# First retention failure of a phase-change array: from a test array to a product

## Problem statement

### The model cell

A model phase-change cell stores its high-resistance state as an amorphous region between two electrodes. The following premises define how that state is lost.

1. The region contains $M$ paths that join the electrodes, each made of $m$ sites. The paths are disjoint: no site belongs to two of them.
2. At time $t=0$ every site is amorphous. Each site crystallises independently of all others at a rate $g$, which is constant at fixed temperature, and then stays crystalline.
3. The cell fails when all $m$ sites of at least one path are crystalline, so that the crystalline phase percolates from one electrode to the other. The model has no other failure mechanism.
4. The cells of an array are independent and share the same $m$, $M$ and $g$. An array fails when its first cell fails; it has no error correction and no spare cells.
5. The rate follows an Arrhenius law, $g\propto\exp(-E_a/k_BT)$, with a constant activation energy $E_a$.

### Data

A small test array is baked until half of its cells have failed. From this made-up reading we are to predict the retention of a product built from the same cells. The values of $m$, $M$ and $E_a$ are assumed parameters, so all results below belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Sites per path | $m$ | 5 | assumed |
| Paths per cell | $M$ | 100 | assumed |
| Activation energy | $E_a$ | 2.0 eV | assumed |
| Cells in the test array | $N_T$ | 1000 | given |
| Cells in the product | $N_P$ | 10⁹ | given |
| Bake temperature | $T_b$ | 430 K | given |
| Median cell failure time in the bake | $t_c$ | 100 h | made-up reading |
| Use temperature | $T_u$ | 360 K | given |
| Required retention time | $t_s$ | 10 years | given |
| Allowed probability that the product fails within $t_s$ | $q_s$ | 0.01 | given |

The Boltzmann constant is $k_B$ = 8.617 × 10⁻⁵ eV/K, and a year is counted as 365.25 days. The reading $t_c$ is taken as the median of the cell's failure distribution; part (f) gives its sampling error.

### Tasks

- **(a)** Derive the probability $F(t)$ that a cell has failed by time $t$. Find its early tail and bound the error of that tail.
- **(b)** Derive the quantiles of the first-failure time of $N$ cells, and find $g$ at the bake temperature.
- **(c)** Show how the median first failure scales with $N$, and evaluate it for the test array and the product.
- **(d)** Decide whether the product meets the retention target at $T_u$. Find the highest temperature at which it does.
- **(e)** Compare the result with power-law, Weibull and lognormal extrapolations from the test array.
- **(f)** Find the statistical scatter of the test-array readings and the dependence of the prediction on $m$.

## Solution

### (a) The failure distribution and its early tail

A site that is amorphous at time $t$ crystallises in the next interval $dt$ with probability $g\,dt$. The probability $p$ that it is crystalline therefore obeys $dp/dt=g(1-p)$ with $p(0)=0$. In terms of the dimensionless time $x=gt$,

$$p=1-e^{-x}. \tag{1}$$

The sites are independent, so a given path is complete with probability $u=p^m$. Disjoint paths have no site in common, which makes their completions independent events. The cell survives when all $M$ paths are incomplete, and this has probability $(1-u)^M$. Hence

$$F(t)=1-\left[1-\left(1-e^{-gt}\right)^m\right]^M. \tag{2}$$

We also need the cumulative hazard, defined by

$$H(t)=-\ln\left[1-F(t)\right]=-M\ln(1-u). \tag{3}$$

To find the early tail with an error bound, we first bound $u$ and then $F$. The inequality $e^{-x}\ge 1-x$ gives $p\le x$. Writing $p=2e^{-x/2}\sinh(x/2)$ and using $\sinh(x/2)\ge x/2$ gives $p\ge xe^{-x/2}$. Raising both to the power $m$, and using $e^{-mx/2}\ge 1-mx/2$, we obtain

$$x^m\left(1-\frac{mx}{2}\right)\le u\le x^m.$$

Cell failure is the union of $M$ events of probability $u$. There are $M(M-1)/2$ pairs of these events, and each pair occurs with probability $u^2$. The Bonferroni inequalities then give

$$Mu-\frac{M(M-1)}{2}u^2\le F\le Mu.$$

On the left we insert the lower bound on $u$ in the first term and the upper bound in the second. On the right we insert the upper bound. Division by $Mx^m$ leaves

$$1-\frac{mx}{2}-\frac{M-1}{2}x^m\le\frac{F}{Mx^m}\le 1. \tag{4}$$

Both bounds tend to 1 as $x\to0$, so the early tail is

$$F(t)\simeq M(gt)^m \qquad \text{for } \frac{mgt}{2}\ll1 \text{ and } M(gt)^m\ll1. \tag{5}$$

The exponent is the number of sites that must crystallise to complete one path, and the prefactor is the number of paths. By Eq. (4), the power law is also an upper bound on $F$ at every time.

### (b) First-failure quantiles and the site rate

An array of $N$ independent cells survives with probability $(1-F)^N$. The probability that its first failure has occurred by time $t$ is therefore

$$P_N(t)=1-e^{-NH(t)}=1-(1-u)^{NM}. \tag{6}$$

The numbers $N$ and $M$ enter through their product, the total number of paths in the array.

Define the quantile $t_q(N)$ by $P_N(t_q)=q$, and abbreviate

$$\lambda_q=-\ln(1-q),\qquad y=\frac{\lambda_q}{NM}.$$

Equation (6) then reads $-\ln(1-u)=y$. Solving in turn for $u=1-e^{-y}$, for $p=u^{1/m}$ and for $x=-\ln(1-p)$ gives

$$t_q(N)=-\frac1g\ln\left[1-\left(1-e^{-y}\right)^{1/m}\right]. \tag{7}$$

The median corresponds to $q=1/2$ and $\lambda_{1/2}=\ln2$.

The reading $t_c$ is the median for a single cell, $t_c=t_{1/2}(1)$. With $N=1$ and $M$ = 100, the successive steps give

- $y=(\ln2)/M$ = 0.006931,
- $u=1-e^{-y}$ = 0.006908,
- $p=u^{1/m}$ = 0.3697,
- $x_c=-\ln(1-p)$ = 0.4616.

The site rate at the bake temperature follows:

$g_b=x_c/t_c$ = 0.4616 / (100 h) = **0.00462 h$^{-1}$** = 1.28 × 10⁻⁶ s$^{-1}$.

The mean crystallisation time of a single site is $1/g_b$ = 217 h. The median cell fails sooner than this, at a time when each site is crystalline with probability 0.370, because one complete path out of $M$ suffices.

### (c) Scaling of the median first failure

Introduce the parameter

$$a=y^{1/m}=\left(\frac{\lambda_q}{NM}\right)^{1/m}.$$

For small $y$ we have $u=y(1-y/2+\dots)$, and so $p=a\,[1-a^m/(2m)+\dots]$. Inserting this into $x=p+p^2/2+\dots$ gives, for $m\ge2$,

$$g\,t_q(N)=a\left[1+\frac a2+O(a^2)\right]. \tag{8}$$

The leading term at $q=1/2$ is the scaling law for the median first failure:

$$t_{1/2}(N)\simeq\frac1g\left(\frac{\ln2}{NM}\right)^{1/m}\qquad\text{for } a\ll1. \tag{9}$$

Its relative error is about $a/2$. Since $a$ is an $m$-th root, this error falls as $(NM)^{-1/m}$, as slowly as the median itself.

At finite $N$ the scaling can be described by a local exponent. Define the Weibull slope $\beta=d\ln H/d\ln t$. Differentiating Eq. (3), with $du/dx=mu/(e^x-1)$, gives

$$\beta=m\,\frac{x}{e^x-1}\,\frac{u}{(1-u)\left[-\ln(1-u)\right]}. \tag{10}$$

Both fractions tend to 1 as $x\to0$, so $\beta\to m$ in the tail. The median satisfies $NH(t_{1/2})=\ln2$. Taking the logarithm and differentiating with respect to $\ln N$ gives $d\ln t_{1/2}/d\ln N=-1/\beta$, which tends to the exponent $-1/m$ of Eq. (9).

The table gives the values at the bake temperature, with one intermediate array size added.

| $N$ | $a$ | Median from Eq. (7), h | Median from Eq. (9), h | Eq. (9) / Eq. (7) | $\beta$ |
|---|---|---|---|---|---|
| 1 | 0.370 | 100 | 80.2 | 0.802 | 3.95 |
| 1000 | 0.0929 | 21.1 | 20.1 | 0.953 | 4.76 |
| 10⁶ | 0.0233 | 5.12 | 5.06 | 0.988 | 4.94 |
| 10⁹ | 0.00586 | 1.27 | 1.27 | 0.997 | 4.99 |

The median first failure of the test array is $t_T$ = **21.1 h**, and that of the product is **1.27 h**. Their ratio is 16.6, against $(N_P/N_T)^{1/m}$ = 15.8 from the scaling law. The product's median first failure comes earlier than the median failure of a cell by a factor of 78.5.

Equation (4) shows how far into the tail each array reaches. At $t_T$ the ratio $F/(Mx^m)$ is 0.785, with a lower bound of 0.756. At the product's median first failure it is 0.9854, with a lower bound of 0.9853. Thus the tail formula (5) overestimates $F$ by more than a fifth at the median first failure of the test array, although $F$ is as small as 6.93 × 10⁻⁴ there. For the product it overestimates $F$ by less than 2 percent.

### (d) Retention at the use temperature

Equation (2) depends on time and temperature through the combination $g(T)\,t$. Cooling from $T_b$ to $T_u$ therefore stretches every quantile by the same acceleration factor,

$$A=\frac{g_b}{g_u}=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_u}-\frac1{T_b}\right)\right], \tag{11}$$

where $g_u$ is the site rate at $T_u$. With $E_a/k_B$ = 2.321 × 10⁴ K and $1/T_u-1/T_b$ = 4.522 × 10⁻⁴ K$^{-1}$, the exponent is 10.50 and $A$ = 3.61 × 10⁴. The site rate in use is $g_u=g_b/A$ = 0.00112 per year.

The target concerns the quantile $q=q_s$ of the product. For this quantile $\lambda_q$ = 0.01005 and $y$ = 1.01 × 10⁻¹³, and Eq. (7) gives $gt$ = 0.00252. The corresponding time in the bake is

$t_{q,b}$ = 0.00252 / (0.00462 h$^{-1}$) = 0.545 h.

We call the same quantile at $T_u$ the product lifetime. Multiplying each bake time by $A$ gives the following table.

| Event | Time at $T_b$, h | Time at $T_u$, years |
|---|---|---|
| Median failure of one cell | 100 | 412 |
| Median first failure of the test array | 21.1 | 87.1 |
| Median first failure of the product | 1.27 | 5.25 |
| Product failed with probability $q_s$ | 0.545 | 2.25 |

The product lifetime is **2.25 years**, so the product **misses the target** of 10 years, although the median cell outlasts that target by a factor of 41.2.

The same conclusion follows from counting failed cells. At $t_s$ the dimensionless time is $g_ut_s$ = 0.0112, and Eq. (2) gives $F$ = 1.71 × 10⁻⁸. The number of failed cells is binomial, with mean $N_PF$ = 17.1. By Eq. (6), the probability that the product has no failed cell is 3.7 × 10⁻⁸.

The bake equivalent to the required retention time lasts $t_s/A$ = 2.43 h. The probability that the test array shows any failure in such a bake is 1.7 × 10⁻⁵. A test array that survives this bake is thus the expected outcome for cells whose product misses the target.

The target can be reached by lowering the temperature. The condition is

$$t_{q,b}\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_b}\right)\right]\ge t_s,$$

and equality holds at

$$T_{\max}=\left[\frac1{T_b}+\frac{k_B}{E_a}\ln\frac{t_s}{t_{q,b}}\right]^{-1}. \tag{12}$$

With $t_s$ = 8.766 × 10⁴ h, the logarithm is 11.99 and $T_{\max}$ = **351.9 K**, which is 8.1 K below the use temperature. If the temperature stays at $T_u$, Eq. (6) limits the array size instead, to $N\le\lambda_{q_s}/H(t_s)$ = 5.87 × 10⁵ cells.

### (e) Three extrapolations from the test array

Suppose that the test array supplies two points of the distribution. The first is $F=1/2$ at $t_c$. The second is $F_T=1-2^{-1/N_T}$ = 6.93 × 10⁻⁴ at the median first failure $t_T$. We take both points from the model without noise, so that any error of the extrapolation comes from the shape chosen for the curve.

**Power law with the known exponent.** By the leading term of Eq. (8), a quantile is proportional to $(\lambda_q/N)^{1/m}$ at fixed $M$ and $g$. Anchoring this law at $t_T$ gives

$$t_q(N_P)\simeq t_T\left(\frac{\lambda_q}{\ln2}\,\frac{N_T}{N_P}\right)^{1/m}. \tag{13}$$

This rule needs $m$, but neither $M$ nor $g$. By Eq. (8), its relative error to first order is half the difference between the values of $a$ at the anchor and at the predicted point. For the product lifetime this estimate is 4.5 percent, and the comparison with Eq. (7) gives 4.8 percent.

**Weibull curve through both points.** A Weibull distribution with median $t_c$ and constant slope $b$ has $H=(\ln2)(t/t_c)^b$. Requiring $H(t_T)=(\ln2)/N_T$ fixes the slope, and $N_PH=\lambda_q$ then gives the quantile:

$$b=\frac{\ln N_T}{\ln(t_c/t_T)},\qquad t_q^{\mathrm W}=t_c\left(\frac{\lambda_q}{N_P\ln2}\right)^{1/b}. \tag{14}$$

Here $b$ = 4.44. This is the average of the local slope (10) over $\ln t$ between the two points, and it is smaller than $m$. The slope fitted to the test array therefore understates the number of sites per path. The ratio of the Weibull prediction to the model's quantile varies as $N_P^{-(1/b-1/m)}$ for large $N_P$, and tends to zero.

**Lognormal curve through both points.** Let $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$ be the upper tail of the standard normal distribution. A lognormal distribution with median $t_c$ and width $\sigma$ has $F=Q[\ln(t_c/t)/\sigma]$. The product's quantile $q$ is reached when the cell failure probability is $F_q=1-(1-q)^{1/N_P}$. Defining $z_T$ by $Q(z_T)=F_T$ and $z_q$ by $Q(z_q)=F_q$, we have

$$\sigma=\frac{\ln(t_c/t_T)}{z_T},\qquad t_q^{\mathrm{LN}}=t_c\,e^{-\sigma z_q}. \tag{15}$$

Solving numerically gives $z_T$ = 3.198 and $\sigma$ = 0.486. For the product, $z_q$ = 6.057 at the median and $z_q$ = 6.705 at $q_s$.

| Rule | Median first failure of the product at $T_b$, h | Product lifetime, years | Lifetime / model lifetime |
|---|---|---|---|
| Model, Eq. (7) | 1.27 | 2.25 | 1 |
| Power law, Eq. (13) | 1.33 | 2.36 | 1.05 |
| Weibull, Eq. (14) | 0.944 | 1.50 | 0.667 |
| Lognormal, Eq. (15) | 5.26 | 15.8 | 7.04 |

The power law comes closest to the model, and the Weibull curve predicts too short a lifetime. The lognormal curve predicts more than 10 years and so **accepts a product that misses the target**.

The lognormal overestimate grows without bound with the array size. Put $L=\ln(1/F_q)$. The Gaussian tail bound $Q(z)\le e^{-z^2/2}$, valid for $z\ge0$, gives $z_q\le\sqrt{2L}$, and hence $t_q^{\mathrm{LN}}\ge t_c\,e^{-\sigma\sqrt{2L}}$. By Eq. (5), the model's quantile is proportional to $e^{-L/m}$ for large $L$. The ratio of the two therefore grows at least as fast as $\exp(L/m-\sigma\sqrt{2L})$, which diverges as $L\to\infty$ for any fixed $\sigma$.

How large can an array be and still meet the target, according to each rule? The figure plots the lifetime, the quantile $q_s$ = 0.01 at $T_u$ = 360 K, against the number of cells $N$ for $m$ = 5 and $M$ = 100, with all three extrapolations anchored to the same test array. The model falls below the target of 10 years at $N$ = 5.87 × 10⁵, with the power law just above it and the Weibull curve below it, whereas the lognormal curve bends away upward and still lies above the target at the product size $N_P$.

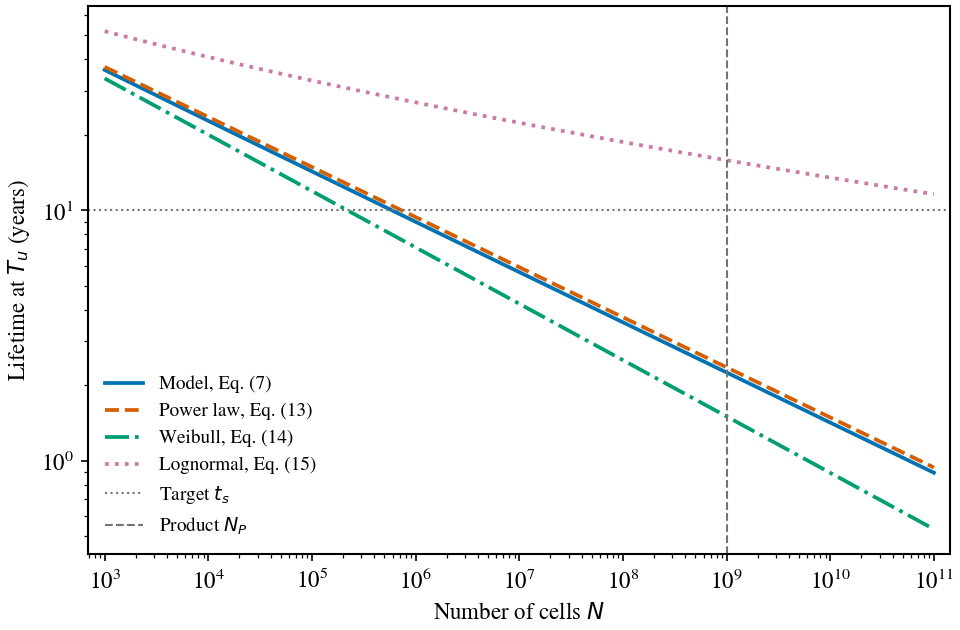

### (f) Scatter of the readings and dependence on the path length

**The median cell.** For a large sample of $N_T$ independent values, the sample median is asymptotically normal with standard deviation $1/(2f\sqrt{N_T})$, provided that the probability density is continuous and has a positive value $f$ at the median. We apply this theorem to $\ln t$. Its density is $dF/d\ln t=(1-F)H\beta$, which equals $\beta_c(\ln2)/2$ at the median, with $\beta_c$ = 3.95 from the first row of the table in (c). The standard deviation of the logarithm of the reading is then

$$\delta\ln t_c=\frac{1}{\beta_c\sqrt{N_T}\,\ln2}. \tag{16}$$

This is a relative error of 1.2 percent. At fixed $m$, $M$ and $E_a$, every time predicted from Eq. (7) is proportional to $t_c$ and carries the same relative error.

**The first failure.** A single test array yields one value of the first-failure time, drawn from $P_{N_T}$. Equation (7) puts its quantiles $q_1$ = 0.05 and $q_2$ = 0.95 at 12.3 h and 28.8 h, a ratio of 2.34. For $a\ll1$, Eq. (8) reduces this ratio to

$$\frac{t_{q_2}}{t_{q_1}}\simeq\left(\frac{\lambda_{q_2}}{\lambda_{q_1}}\right)^{1/m}, \tag{17}$$

which equals 2.26 and contains neither $N$ nor $M$. Enlarging the test array thus moves its first failure to earlier times, while the relative scatter tends to this constant. If a single observed first failure replaces $t_T$ in Eq. (13), the predicted lifetime inherits that scatter in full.

**The path length.** To see how the prediction depends on the assumed $m$, we keep $M$, $E_a$ and the reading $t_c$ fixed. For each $m$ we recalibrate $g_b$ as in (b) and apply Eqs. (7) and (11) again.

| $m$ | $g_b$, h$^{-1}$ | Median first failure of the test array at $T_b$, h | Product lifetime, years |
|---|---|---|---|
| 4 | 0.00340 | 15.5 | 0.683 |
| 5 | 0.00462 | 21.1 | 2.25 |
| 6 | 0.00573 | 25.9 | 4.92 |
| 7 | 0.00676 | 29.9 | 8.54 |
| 8 | 0.00770 | 33.4 | 12.9 |

All five rows reproduce the same median cell failure time. The median first failures for $m=4$ and $m=6$ both lie inside the interval from 12.3 h to 28.8 h found for $m=5$, so a single first-failure reading at either value is compatible with $m=5$. The product lifetimes for $m=4$ and $m=6$ nevertheless differ by a factor of 7.2. The verdict of part (d) is therefore conditional on the path length: with the same bake reading, the model product misses the target for $m$ from 4 to 7 and meets it for $m=8$.